Negative effective U from linear lattice coupling: from one coordinate to the silicon vacancy

Premises and conventions

A defect holds n = 0, 1 or 2 electrons in a localized level. One lattice coordinate Q follows the occupation. The total energy is

E(n,Q) = n e0 + U n(n−1)/2 − n F Q + K Q²/2.

Here e0 is the energy of the first electron at Q = 0, U > 0 is the repulsion of two electrons at fixed Q, F > 0 is the force that each electron exerts on the lattice, and K > 0 is the spring constant. K and the oscillating mass M are the same for every n. All electron energies, including the Fermi level μ, share one zero.

A level belongs to a pair of occupations n and n+1. It is the energy with n+1 electrons minus the energy with n. A thermal level compares relaxed states. A vertical level compares both occupations at the same Q.

Problem 1. How far does the lattice relax?

Find the equilibrium coordinate Q_n and the relaxed energy E_n.

Solution. The slope in Q is ∂E/∂Q = −nF + KQ. It vanishes at

Q_n = nF/K.

The curvature K is positive, so this is a minimum. Inserting Q_n turns the last two terms of E into −n²F²/K + (1/2)n²F²/K = −(1/2)n²F²/K. With E_R = (1/2)F²/K,

E_n = n e0 + U n(n−1)/2 − n² E_R.

The relaxation energy is quadratic in the occupation: two electrons gain 4E_R, whereas two separate defects with one electron each gain 2E_R in total.

Problem 2. How many phonons does E_R represent?

The lattice oscillates with ω = √(K/M). It is in the vibrational ground state for occupation n when the occupation changes suddenly by one. Find the mean number S of phonons in the new potential.

Solution. The new minimum is displaced by F/K. The kinetic energy is unchanged, and the mean of Q − Q_n is zero in the old ground state. The mean vibrational energy above the new minimum is therefore the zero-point energy plus the elastic energy of the displacement:

ħω/2 + K(F/K)²/2 = ħω/2 + E_R.

In the new oscillator this energy equals ħω(S + 1/2). Hence

E_R = S ħω.

S is the Huang–Rhys factor for a change of occupation by one.

Problem 3. Where are the thermal levels?

Find the two thermal levels ε₁ (between n = 0 and 1) and ε₂ (between n = 1 and 2), and their separation.

Solution. Problem 1 gives E_0 = 0, E_1 = e0 − E_R and E_2 = 2e0 + U − 4E_R. The differences are

ε₁ = E_1 − E_0 = e0 − E_R,
ε₂ = E_2 − E_1 = e0 + U − 3E_R.

Their separation defines the effective repulsion:

U_eff = ε₂ − ε₁ = E_2 + E_0 − 2E_1 = U − 2E_R.

It is negative when E_R > U/2. This is Anderson's negative U. The repulsion at fixed Q is still U; the sign changes because the lattice relaxes between the two additions.

Problem 4. Where are the vertical levels?

Compare the vertical levels with the thermal level for the same pair n, n+1.

Solution. At any fixed Q,

E(n+1,Q) − E(n,Q) = e0 + nU − FQ.

The thermal level of the pair is e0 + nU − (2n+1)E_R. Since F²/K = 2E_R, the two vertical cases are as follows.

• Adding an electron at Q_n: the level is e0 + nU − 2nE_R, which is the thermal level plus E_R.
• Removing an electron at Q_(n+1): the level is e0 + nU − 2(n+1)E_R, which is the thermal level minus E_R.

The addition and removal levels of one pair are thus 2E_R apart, with the thermal level halfway between them.

Problem 5. Which occupation is stable?

The defect exchanges electrons with a reservoir at Fermi level μ. Find the occupation with the lowest G_n = E_n − nμ.

Solution. The state n = 1 lies below n = 0 if μ > ε₁, and below n = 2 if μ < ε₂. Both conditions can hold only if ε₁ < ε₂, that is, if U_eff > 0. The window for n = 1 then has width U_eff.

For U_eff < 0 there is no such window. The identity

G_1 − (G_0 + G_2)/2 = −U_eff/2

shows that G_1 then exceeds the average of its neighbours at every μ. The stable occupation jumps from 0 to 2 where G_0 = G_2, at

μ* = (ε₁ + ε₂)/2 = e0 + U/2 − 2E_R.

Problem 6. Does one coordinate describe a tetragonal distortion?

Let the level consist of three equivalent orbitals x, y, z. The tetragonal mode has two components, so Q becomes a vector in a plane. An electron in orbital i exerts the force F u_i, with

u_z = (1, 0), u_x = (−1/2, √3/2), u_y = (−1/2, −√3/2).

Two electrons repel with U in the same orbital and with U′ ≥ 0 in different orbitals. Terms that mix these configurations are left out. Find the relaxed states.

Solution. Let v be the sum of the vectors u_i over the electrons present. Completing the square gives

−F v·Q + K|Q|²/2 = K|Q − Fv/K|²/2 − |v|²E_R.

• One electron: |v|² = 1. There are three equivalent minima, one for each cubic axis, each with relaxation energy E_R.
• Two electrons in the same orbital: |v|² = 4, and the relaxation energy is 4E_R.
• Two electrons in different orbitals: |v|² = 1, and the relaxation energy is E_R.

The pair prefers one orbital if U − 4E_R < U′ − E_R. Because U′ ≥ 0, the condition U < 3E_R is sufficient. Along the chosen direction u_i the energy then reduces to E(n,Q), and Problems 1 to 5 apply.

Problem 7. The silicon vacancy V²⁺/V⁺/V⁰

Model the vacancy by the three-orbital level of Problem 6, with n = 0 for V²⁺, n = 1 for V⁺ and n = 2 for V⁰. The assumed parameters are U = 0.25 eV, E_R = 0.19 eV and a phonon energy ħω = 25 meV. Find the levels, the stable charge states and the largest equilibrium fraction of V⁺ at 300 K.

Solution.

Step 1: distortion. Here 3E_R = 0.57 eV exceeds U, so both electrons of V⁰ occupy the same orbital. V²⁺ is undistorted, V⁺ is distorted by F/K, and V⁰ is distorted by twice as much. The Huang–Rhys factor is S = E_R/ħω = 7.6.

Step 2: levels. Measured from e0, the thermal levels are

ε(2+/+) − e0 = −E_R = -0.19 eV,
ε(+/0) − e0 = U − 3E_R = -0.32 eV.

The level for the second electron lies below the level for the first:

U_eff = U − 2E_R = -0.13 eV.

The vertical levels follow by adding or subtracting E_R:

• V²⁺ captures an electron at Q_0: the level is at e0.
• V⁺ releases its electron at Q_1: -0.38 eV from e0.
• V⁺ captures an electron at Q_1: -0.13 eV from e0.
• V⁰ releases an electron at Q_2: -0.51 eV from e0.

Step 3: stable states. With U_eff < 0, V⁺ is not the ground state at any Fermi level. The change from V²⁺ to V⁰ takes place at μ* − e0 = -0.255 eV and transfers two electrons. For two vacancies far apart, the reaction

V⁺ + V⁺ → V²⁺ + V⁰

releases 0.13 eV.

The relaxed energy G_n of V⁺ is compared with those of V²⁺ and V⁰ as the Fermi level varies, with U = 0.25 eV and E_R = 0.19 eV held fixed. The lines of V²⁺ and V⁰ cross at μ*, where V⁺ lies 0.065 eV above them. At every Fermi level at least one of these two states lies below V⁺.

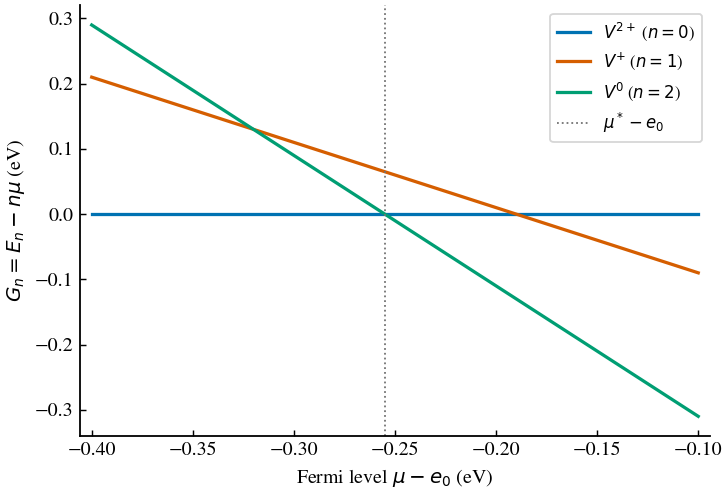

Thermal release of the two electrons of V⁰ to a fixed band edge E_C costs E_C − ε(+/0) for the first and E_C − ε(2+/+) for the second. The second step costs 0.13 eV less than the first.

Step 4: fraction of V⁺. Count the lowest minima, with harmonic vibrations of equal frequencies about each. The vibrational factors then cancel. V²⁺ has weight 1. V⁺ has three orientations and two spin states, hence weight 6. V⁰ has three orientations and one paired spin state, hence weight 3. With p the probability of each charge state and k the Boltzmann constant,

p(2+)/p(+) = (1/6) exp[(ε₁ − μ)/kT],
p(0)/p(+) = (1/2) exp[(μ − ε₂)/kT].

The product of these ratios is (1/12) exp(−U_eff/kT), independent of μ. For a fixed product, the sum is smallest when the ratios are equal, and it is then twice the square root of the product. Therefore

p_max(+) = 1 / [1 + (1/√3) exp(−U_eff/(2kT))].

Equality of the ratios requires μ = μ* − (kT/2) ln 3, which is 14.2 meV below μ*. At 300 K the model gives p_max(+) = 12.3 %. Even at the Fermi level most favourable to V⁺, most vacancies in the model are V²⁺ or V⁰.